In an ideal paired superconductor at zero temperature, removing or adding an electron at level $k$ gives a spectral peak. Its distance from the chemical potential is the cost $E_k$. The share of the level's total weight that lies on the removal side is the occupation $v_k^2$. To see how position and weight are tied together, plot one against the other, here for a BCS model with constant attraction.

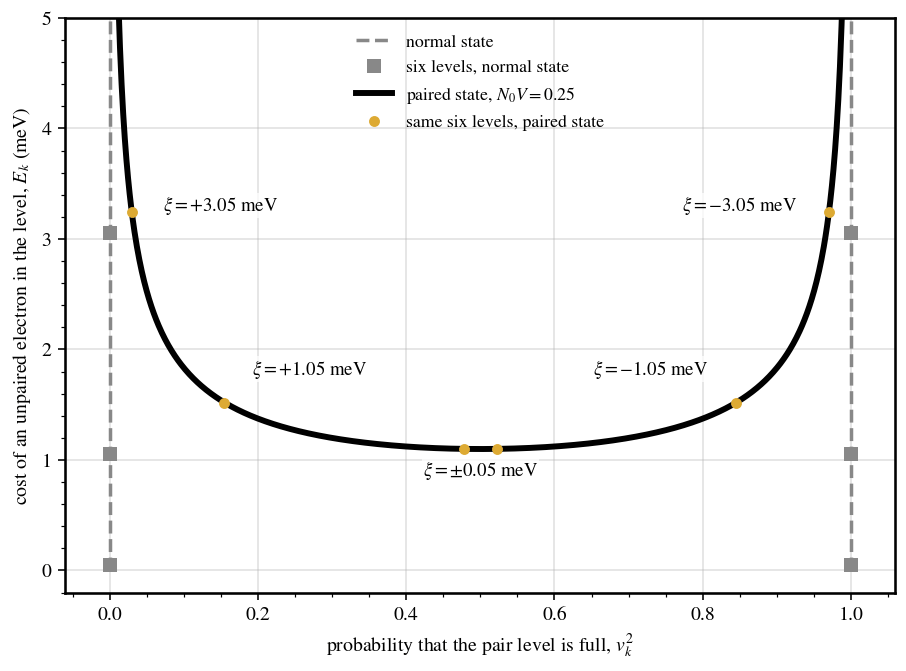

Start with the yellow point labelled $\xi=+1.05$ meV, where $\xi$ is the level's energy above the chemical potential. Its coordinates are about $0.15$ and $1.5$ meV.

Since $E_k=\sqrt{\xi^2+\Delta^2}$ and $v_k^2=\tfrac12(1-\xi/E_k)$, eliminating $\xi$ gives

$$\Delta=2E_k\sqrt{v_k^2(1-v_k^2)}\approx 2(1.5)\sqrt{0.15\times0.85}\approx1.1\ \text{meV}.$$

Now check this against the floor of the black curve. One level away from the minimum has given you the minimum cost.

The same two readings also return the label: $\xi=E_k(1-2v_k^2)\approx1.5\times0.70=1.05$ meV.

Next, follow the curve from $v_k^2=0.4$ to $0.6$. The height hardly changes, yet $\xi$ changes sign. Here the peak's position fixes $\Delta$, while its weight tells you which side of the chemical potential the level is on.